# How lattice losses narrow a hard-sphere cascade

## The result and its hidden premise

A silicon recoil of energy $E$ strikes a silicon atom at rest. Hard-sphere scattering is isotropic in the centre-of-mass frame, so with equal masses the energy is divided uniformly between the two atoms. An atom with energy at least $E_c$ collides again. An atom below $E_c$ stops and is counted, and the initial recoil is counted too. Different branches evolve independently. For $E\ge 2E_c$ the number $N$ of stopped atoms then satisfies

$$\langle N\rangle=\frac{2E}{E_c},\qquad \operatorname{Var}N=(8\ln 2-5)\frac{E}{E_c},\qquad F_0=\frac{\operatorname{Var}N}{\langle N\rangle}=4\ln2-\frac52 .$$

The premise examined here is that **the two atoms keep all the energy**. Replace it by this rule: each collision first gives a fixed energy $B<E_c$ to the lattice, and the remainder $E-B$ is divided uniformly. Everything else stays. Setting $B=0$ at the end recovers the result above.

**Stop and predict.** Is there still a quantity that the two outgoing atoms share without loss?

There is. If the outgoing energies are $E_1$ and $E_2$, then $E_1+E_2=E-B$, so

$$(E_1+B)+(E_2+B)=E+B .$$

Energy plus $B$ is conserved. Measure it in units of its threshold value:

$$s=\frac{E+B}{E_c+B},\qquad \delta=\frac{B}{E_c+B}.$$

An atom stops when $s<1$. Otherwise $s$ splits into $y$ and $s-y$, with $y$ uniform on $[\delta,\,s-\delta]$. The loss has become a ban on fragments smaller than $\delta$.

## The mean to first order

Let $m(s)$ be the mean of $N$, with $m=1$ for $s<1$. For $s\ge1$,

$$(s-2\delta)\,m(s)=2\int_\delta^{s-\delta}m(y)\,dy .$$

**Stop and predict.** What do the two missing end strips contribute to first order in $\delta$?

The lower strip removes $\delta\cdot 1$ from the integral and the upper one removes $\delta\,m(s)$. The term $-2\delta m(s)$ then appears on both sides and cancels:

$$s\,m(s)=2-2\delta+2\int_1^s m(y)\,dy .$$

Differentiation gives $s\,m'=m$, and the value at $s=1$ fixes the constant:

$$m(s)=a s,\qquad a=2-2\delta .$$

In the layer $1\le s<1+\delta$ both fragments stop, so $m=2$ there. This differs from $as$ by order $\delta$ over a width $\delta$, which changes the integrals at order $\delta^2$.

## Where the premise enters the variance

Let $V(s)$ be the variance of $N$, with $V=0$ for $s<1$. By the law of total variance,

$$(s-2\delta)V(s)=2\int_\delta^{s-\delta}V(y)\,dy+H(s),$$

$$H(s)=\int_\delta^{s-\delta}\bigl[m(y)+m(s-y)-m(s)\bigr]^2dy .$$

Here the conservation law does its work. When both fragments are above threshold, the linear mean makes the bracket vanish. Fluctuations are created by splits in which at least one atom stops.

**Stop and predict.** What is the bracket if one fragment stops, and if both do?

If the fragment $y$ alone stops, the bracket is $1-ay$. If both stop, it is $2-as$. Hence, to first order,

$$H(s)=2\int_\delta^1(1-ay)^2dy=\frac23-\frac{10}{3}\delta\qquad(s\ge2),$$

$$H(s)=2\int_\delta^{s-1}(1-ay)^2dy+(2-s)(2-as)^2\qquad(1<s<2).$$

Expanding the second line gives $H=H_0+\delta H_1$ with

$$H_0=-\frac23-2s+4s^2-\frac43s^3,\qquad H_1=\frac{22}{3}-8s-4s^2+\frac83s^3 .$$

The layer next to $s=1$ again matters at order $\delta^2$ in the integrals.

## Solving for the variance

The end strips cancel as before, now with $V=0$ in the lower one:

$$sV(s)=2\int_1^sV(y)\,dy+H(s).$$

With $J(s)=\int_1^sV\,dy$ this reads $(J/s^2)'=H/s^3$, so

$$V(s)=\frac{H(s)}{s}+2s\int_1^s\frac{H(t)}{t^3}\,dt .$$

**Stop and predict.** What shape does $V$ take beyond $s=2$, where $H$ is constant?

The terms in $1/s$ cancel and a straight line through the origin remains, $V=\kappa s$, with

$$\kappa=\frac{H(2)}{4}+2\int_1^2\frac{H(t)}{t^3}\,dt .$$

The two orders are

$$\kappa_0=\frac16+2\left(4\ln2-\frac{31}{12}\right)=8\ln2-5,$$

$$\kappa_1=-\frac56+2\left(\frac{17}{12}-4\ln2\right)=2-8\ln2 .$$

The first line is the lossless result. The second is the correction per unit $\delta$.

The plot below shows $V(s)$ without loss and, to first order, with an assumed $\delta=$ 0.0323. Each curve passes a maximum just below $s=2$, has a kink there and continues as a straight line. The loss lowers the variance and makes the line less steep.

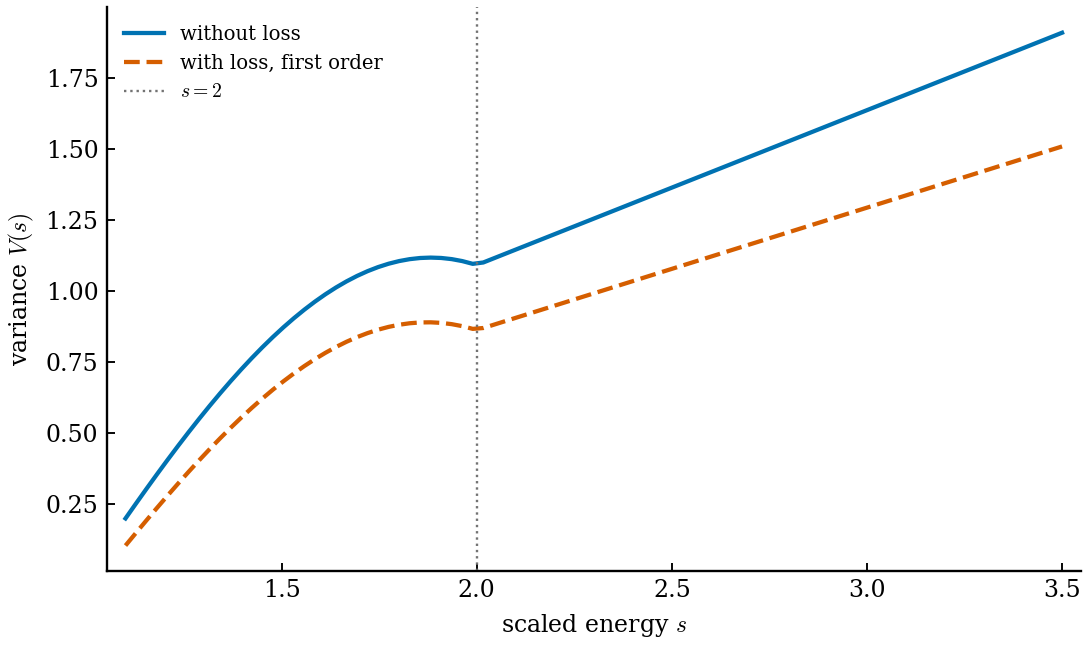

## The corrected Fano factor

Both $V$ and $m$ are proportional to $s$, so the recoil energy drops out of their ratio:

$$F=\frac{\kappa_0+\kappa_1\delta}{2-2\delta}
=\frac{\kappa_0}{2}+\frac{\kappa_0+\kappa_1}{2}\,\delta+O(\delta^2).$$

**Stop and predict.** Does the logarithm survive in the correction?

It cancels, because $\kappa_0+\kappa_1=-3$. To first order $\delta=B/E_c$, and therefore

$$\boxed{F=4\ln2-\frac52-\frac32\,\frac{B}{E_c}+O\!\left(\frac{B^2}{E_c^2}\right)}$$

This holds at fixed $s>2$ as $B/E_c\to0$.

To obtain the moments themselves, write $\varepsilon=E/E_c$ and $\beta=B/E_c$ and expand $s$ and $\delta$ as well:

$$\langle N\rangle=2\varepsilon-\beta(4\varepsilon-2)+O(\beta^2),$$

$$\operatorname{Var}N=(8\ln2-5)\varepsilon-\beta\bigl[(16\ln2-7)\varepsilon-(8\ln2-5)\bigr]+O(\beta^2).$$

## Size for a silicon recoil

Take a recoil of 500 eV, an assumed threshold $E_c=$ 15 eV and an assumed lattice loss $B=$ 0.5 eV per collision. Then $\varepsilon=$ 33.3, $\beta=$ 0.0333 and $s=$ 32.3, which lies above 2. The numbers below belong to this model.

| Quantity | Without loss | First correction | Sum |
|---|---:|---:|---:|
| $\langle N\rangle$ | 66.7 | −4.38 | 62.3 |
| $\operatorname{Var}N$ | 18.2 | −4.53 | 13.6 |
| $F$ | 0.273 | −0.0500 | 0.223 |

The last row is the expanded ratio. Dividing the two sums above it gives a value that differs from it at order $\beta^2$.

**Stop and predict.** Which falls by the larger fraction, the mean or the variance?

The variance does: its first correction is 24.9 % of the lossless value, against 6.57 % for the mean. The Fano factor consequently falls, by 18.3 % to first order. In this model, lattice losses reduce the number of stopped atoms and also make that number more sharply defined relative to a Poisson count of the same mean.